ELECTRICAL POTENTIOMETER FOR OVERLAY

A resistive bar with three voltage taps turns a displacement between two lithographic layers into a ratio of two voltages. If the two end taps belong to the first layer, lie a distance L apart, and the central tap belongs to the second layer, the displacement of the central tap from the midpoint is

x = (L/2) (V₁ − V₂)/(V₁ + V₂).

Here V₁ and V₂ are the voltages across the two parts of the bar. The derivation below starts from Ohm's law. It then treats taps of finite width, a gradient of resistance along the bar, and noise in the readings, and ends with a titanium nitride thin-film resistor as a model system.

1. Structure, conventions and premises

A titanium nitride film lies on an insulator. A first exposure defines a straight bar and two side arms, the end taps A and B. A second exposure defines a third side arm, the central tap C. The film is kept wherever either pattern covers it, and one etch transfers the combined outline. Bar and taps are therefore one connected piece of film.

The coordinate u runs along the bar, with its origin midway between A and B:

A is at u = −L/2.
B is at u = +L/2.
C is at u = x.

The central tap is drawn at u = 0. Hence x is the displacement of the second layer relative to the first, along the bar, and it is positive toward B.

A current I > 0 enters the bar beyond A and leaves it beyond B. With φ denoting electric potential, the two voltages are

V₁ = φ(A) − φ(C),
V₂ = φ(C) − φ(B).

Both are positive when C lies between A and B.

The basic derivation uses four premises.

(a) The bar has the same sheet resistance Rs and the same width W everywhere between A and B.
(b) The taps are thin: they do not disturb the current flow in the bar.
(c) The voltmeters draw no current, so the current in the bar is the same on both sides of C.
(d) V₁ and V₂ are read at the same current I.

Premise (b) is lifted in section 4, and premise (a) in section 5.

2. Derivation of the formula

Step 1: resistance per length. A piece of bar of length du and width W contains du/W squares of film. Its resistance is Rs du/W. The resistance per length is therefore

r = Rs/W.

Step 2: the two voltages. By Ohm's law the potential falls by I r du over the length du. The part from A to C has the length x − (−L/2) = L/2 + x. The part from C to B has the length L/2 − x. Since I and r are constant along the bar,

V₁ = I r (L/2 + x),
V₂ = I r (L/2 − x).

Step 3: sum and difference. Adding and subtracting these two lines gives

V₁ + V₂ = I r L,
V₁ − V₂ = 2 I r x.

The sum measures the whole bar and does not contain x. The difference is proportional to x and does not contain L.

Step 4: ratio. Define

q = (V₁ − V₂)/(V₁ + V₂).

The factor I r is common to numerator and denominator and cancels, which leaves q = 2x/L. Solving for x,

x = (L/2) q = (L/2) (V₁ − V₂)/(V₁ + V₂).

This is the potentiometer formula. Neither Rs nor W appears in it, because both enter through r alone. A bar that is etched uniformly narrower has a larger r, and V₁ and V₂ grow by the same factor. The ratio q stays the same.

Three checks follow from the formula. For x = 0 the voltages are equal and q = 0. For x = L/2 the tap C coincides with B, so V₂ = 0 and q = 1. Exchanging V₁ and V₂ reverses the sign of x, as a reflection of the bar requires.

The formula gives the displacement along the bar. A displacement across the bar slides the arm C along its own axis. As long as the arm still crosses the near edge of the bar and ends inside the bar, the combined outline near the bar is unchanged, and so are the voltages. A second bar at right angles to the first gives the other component of the overlay error.

3. What constant current means

If V₁ and V₂ are read simultaneously, premise (c) makes their currents equal, and I cancels whatever its value.

If they are read in sequence, the current must hold its value between the readings. Suppose V₁ is read at the current I and V₂ at the current I(1 + ε). For a perfectly centred tap the readings are

V₁ = I r L/2,
V₂ = (1 + ε) I r L/2.

Inserting them into the formula gives a false displacement

x_false = (L/2) [1 − (1 + ε)]/[1 + (1 + ε)] = −L ε/[2(2 + ε)].

This error is proportional to L at fixed ε.

A constant offset voltage in a measuring channel is removed by reversing the current. Let the reading be V(I) = I R + V₀, where R is the resistance between the two taps and V₀ does not depend on the current. Then

[V(I) − V(−I)]/2 = I R.

With V₁ and V₂ understood as such half differences, the formula applies without change.

4. Taps of finite width

A side arm of finite width gives the current extra room, so the flow lines bulge into it. This section replaces premise (b) by the following ones. Each arm, including its voltmeter contact, is mirror symmetric about its own axis, which stands at right angles to the bar. The end taps A and B have the same shape. Between neighbouring taps, and also outside A and B, there are cross sections at which the current density is uniform.

Step 1: the potential on the axis of a tap. In a film of uniform sheet resistance the potential obeys Laplace's equation, and its normal derivative vanishes at the insulated edges. Let v be the distance from the axis of the tap, counted positive downstream, and let y be the coordinate across the bar. Reflect the potential in this axis and reverse its sign. The reflection reverses the direction of the current, and the change of sign reverses it back. The new function −φ(−v, y) thus describes the same current in the same outline.

Two solutions with the same currents can differ by a constant alone. To see this, let w be their difference. Green's identity states that the area integral of |∇w|² equals the boundary integral of w ∂w/∂n. At the insulated edges and at the uniform cross sections, ∂w/∂n = 0. On the voltmeter contact w is constant and the net current is zero, so its contribution vanishes too. Hence ∇w = 0 everywhere, and

φ(v, y) + φ(−v, y) = constant.

Setting v = 0 shows that φ has a single value along the whole axis. The contact is crossed by this axis and has one potential, so the voltmeter reads the axis value. The tap therefore senses the bar at the position of its axis, without a sideways shift.

Step 2: the shortening. Let E = I Rs/W be the field in the uniform parts of the bar. Downstream of the tap C, where the field is uniform, the potential can be written

φ = φ(C) − E (v − δ/2),

which defines a length δ. By the symmetry of step 1, the potential at the same distance upstream is

φ = φ(C) + E (|v| − δ/2).

The drop from one side to the other is smaller by E δ than in a plain bar. By Rayleigh's monotonicity law, added conductor cannot raise the resistance between two fixed electrodes. The uniform cross sections are equipotentials and can serve as such electrodes, so δ ≥ 0.

Step 3: the voltage between two taps. Let the end taps have the shortening δe and the central tap δc. Consider a uniform cross section at the distance v downstream of A. With D = L/2 + x, it lies D − v upstream of C. Its potential, expressed from either tap, is

φ(A) − E (v − δe/2) = φ(C) + E (D − v − δc/2).

The distance v cancels. With s = (δe + δc)/2 this gives

V₁ = E (L/2 + x − s).

The same argument between C and B gives

V₂ = E (L/2 − x − s).

Step 4: the corrected formula. The difference is V₁ − V₂ = 2 E x, as before. The sum is V₁ + V₂ = E (L − 2s). Hence

x = [(L − 2s)/2] (V₁ − V₂)/(V₁ + V₂).

Finite taps change the scale but not the zero. For s > 0, inserting the full length L makes the result too large in magnitude by the factor L/(L − 2s).

Step 5: calibration without knowing s. Take two bars of the same L, the same W and the same tap shapes. Draw their central taps at the deliberate offsets +d and −d, with d > 0. If both share the overlay displacement x, their ratios are

q₊ = 2(x + d)/(L − 2s),
q₋ = 2(x − d)/(L − 2s).

Their sum is 4x/(L − 2s), and their difference q₊ − q₋ is 4d/(L − 2s). Division removes the unknown length:

x = d (q₊ + q₋)/(q₊ − q₋).

The scale now comes from the drawn offset d instead of L.

5. A resistance gradient along the bar

The derivation in section 2 uses a resistance per length r = Rs/W that is uniform along the bar. To find the effect of a gradient, return to thin taps and let the resistance per length be

r(u) = r₀ (1 + g u),

with 1 + g u > 0 between A and B. The constant g has the unit of an inverse length. It may come from the sheet resistance, from the width, or from both. The current is taken to flow along the bar, with equipotentials across it.

Integrating I r(u) from −L/2 to x, and from x to L/2, gives

V₁ = I r₀ [L/2 + x + (g/2)(x² − L²/4)],
V₂ = I r₀ [L/2 − x − (g/2)(x² − L²/4)].

The gradient terms cancel in the sum, which is again I r₀ L. They add in the difference. The potentiometer formula therefore returns the indicated displacement

x_ind = x + g x²/2 − g L²/8.

The last term is present even for perfect overlay. It is negative for g > 0: the half next to B then has the larger resistance, V₂ exceeds V₁, and the tap seems to lie nearer to A.

A reference bar measures this term. It has the same L and the same g, but its central tap is printed at the midpoint by the first exposure. Its true displacement is zero, so it indicates

x_ref = −g L²/8.

Subtracting the two indications gives

Δ = x_ind − x_ref = x + g x²/2.

To solve for x, note that 1 + 2gΔ = 1 + 2gx + g²x² = (1 + g x)². Since 1 + g x is positive, √(1 + 2gΔ) = 1 + g x. With Δ = x(2 + g x)/2 this yields

x = 2Δ/[1 + √(1 + 2gΔ)], where g = −8 x_ref/L².

For g = 0 this reduces to x = Δ.

6. Noise in the readings

Let V₁ and V₂ carry independent errors of standard uncertainty σV, and let L be known. The derivatives of the potentiometer formula are

∂x/∂V₁ = L V₂/(V₁ + V₂)²,
∂x/∂V₂ = −L V₁/(V₁ + V₂)².

To first order in the errors, the variances add:

σx = L σV √(V₁² + V₂²)/(V₁ + V₂)².

For a centred tap on a uniform bar, V₁ = V₂ = I r L/2, and this becomes

σx = σV/(√2 I r) = σV W/(√2 I Rs).

The length L has cancelled. At fixed current and voltage noise, a longer bar does not improve the resolution of a centred tap, while the gradient term of section 5 grows as L². A narrower bar or a larger current does improve it. The displacement formula is thus independent of Rs and W, but its noise is not.

7. Numerical illustration: a titanium nitride thin-film resistor

The model system is a titanium nitride film resistor with thin taps. It has L = 40 µm, W = 1 µm and I = 20 µA. Beside it lies a reference bar of the same dimensions, with the same gradient g and the same current. The following readings are constructed for the illustration and are half differences under current reversal.

Overlay bar: V₁ = 20.115 mV, V₂ = 20.101 mV.
Reference bar: V₁ = 20.106 mV, V₂ = 20.110 mV.
Standard uncertainty of each reading: σV = 0.5 µV.

Step 1: indicated displacements. The potentiometer formula gives

overlay bar: x_ind = 6.96 nm,
reference bar: x_ref = −1.99 nm.

Step 2: gradient. From g = −8 x_ref/L², the resistance per length rises from A to B by g L = 0.0398 % of its midpoint value.

Step 3: overlay. The difference of the indications is Δ = 8.95 nm. The quadratic term g x²/2 is 3.99 × 10⁻⁷ nm. Solving for the displacement gives

x = 8.95 nm.

The sign is positive, so the second layer is displaced toward tap B.

Step 4: uncertainty. The noise formula gives 0.352 nm for the overlay bar and 0.352 nm for the reference bar. With independent readings, the standard uncertainty of Δ is the root of the sum of their squares, 0.497 nm.

Step 5: the role of the film. The sum of the overlay-bar readings gives the sheet resistance at the midpoint, Rs = (V₁ + V₂) W/(I L) = 50.3 Ω per square. This value was not needed for x. If both bars had twice the width at the same current, all four readings would be halved, and steps 1 to 3 would return the same displacement of 8.95 nm.

Bar length L is varied in the figure, which compares the magnitude of the gradient term, g L²/8, with the noise σx of a centred tap, at fixed g = 9.95 m⁻¹, Rs = 50.3 Ω per square, W = 1 µm, I = 20 µA and σV = 0.5 µV. The noise stays level while the gradient term rises as L², and the two are equal at L = 16.8 µm. The model bar, with L = 40 µm, lies above this length, where the uncorrected gradient term exceeds the noise.

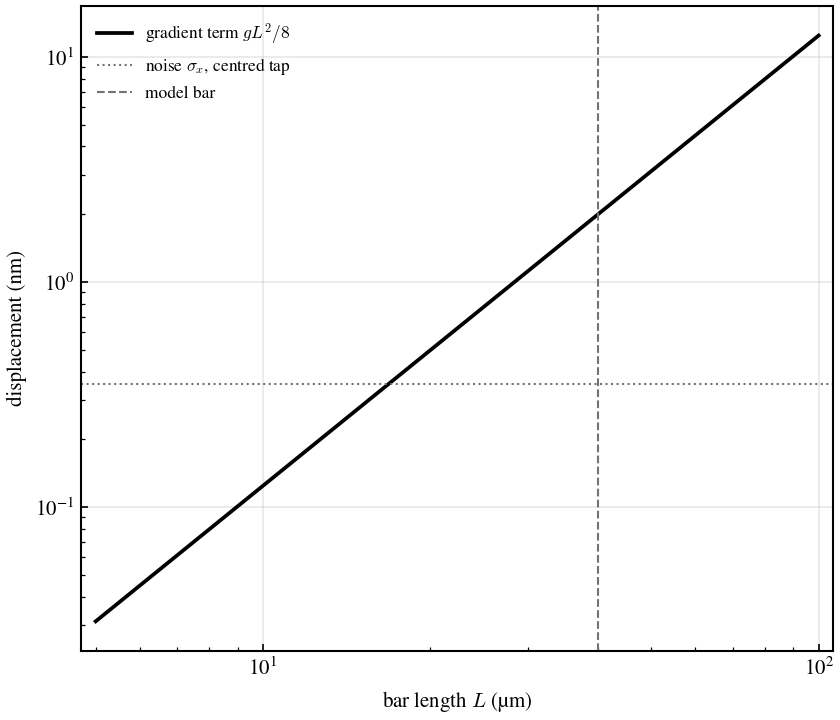

